# Estimating the size of a surface cell from its dangling bonds

When a silicon crystal is cut to expose its (111) face, each surface atom is left with one dangling bond, a valence without a partner. The dimer–adatom–stacking-fault model rebuilds this surface in rhombic cells measuring $n$ atomic spacings along each side. The figure counts bonds for three cell sizes without naming $n$. The steps are a bookkeeping order, not a growth sequence.

The first step reveals the size. An ideal cell has $n^2$ dangling bonds. Once the fault and corner hole are made, there are $n(n-1)$ on the upper-layer atoms, $3(n-1)$ along the fault borders and one in the hole. The change is therefore

$$h=n(n-1)+3(n-1)+1-n^2=2(n-1).$$

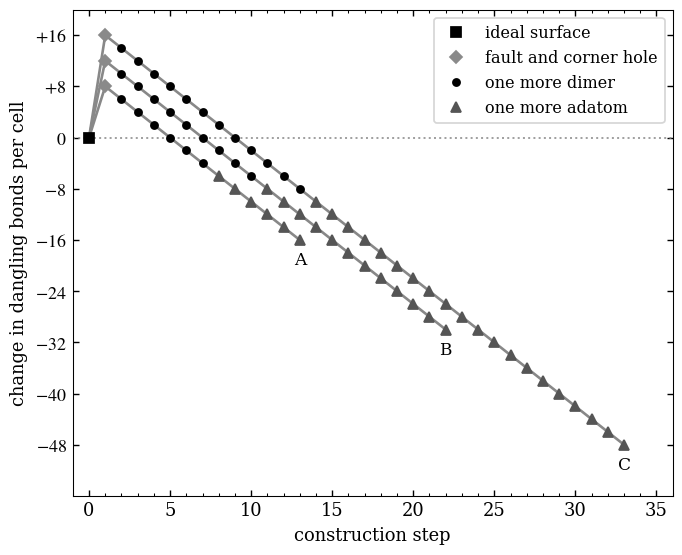

Take curve C. Its grey diamond, the highest of the three, lies at $h=16\pm0.5$, so

$$n=1+\frac{h}{2}=9.0\pm0.25.$$

Border atoms must pair into dimers with none left over, which requires odd $n$. The side is thus exactly 9, and the ideal cell had 81 dangling bonds.

The last triangle of C lies at $-48\pm0.5$, leaving $33\pm0.5$ bonds. The surviving fraction is

$$f_C=\frac{33}{81}=0.41\pm0.01.$$

The same two readings on curve A give $n=5$ and $f_A=0.36\pm0.02$. The curve that falls furthest therefore keeps the larger share of its dangling bonds: its cell removes more of them, but also covers more surface.

Clean, well-annealed silicon chooses $n=7$, for which the formula puts the diamond at $h=12$. That is curve B, which ends at $-30$ and so leaves 19 of 49 bonds. Because bonds come in whole numbers, the readings fix the shares exactly: $19/49\approx0.39$ for B against $9/25=0.36$ for A. Per unit area, the count alone would favour A over B, so the choice of 7 must also involve energies that bond counting leaves out, such as those of strain and of the fault itself.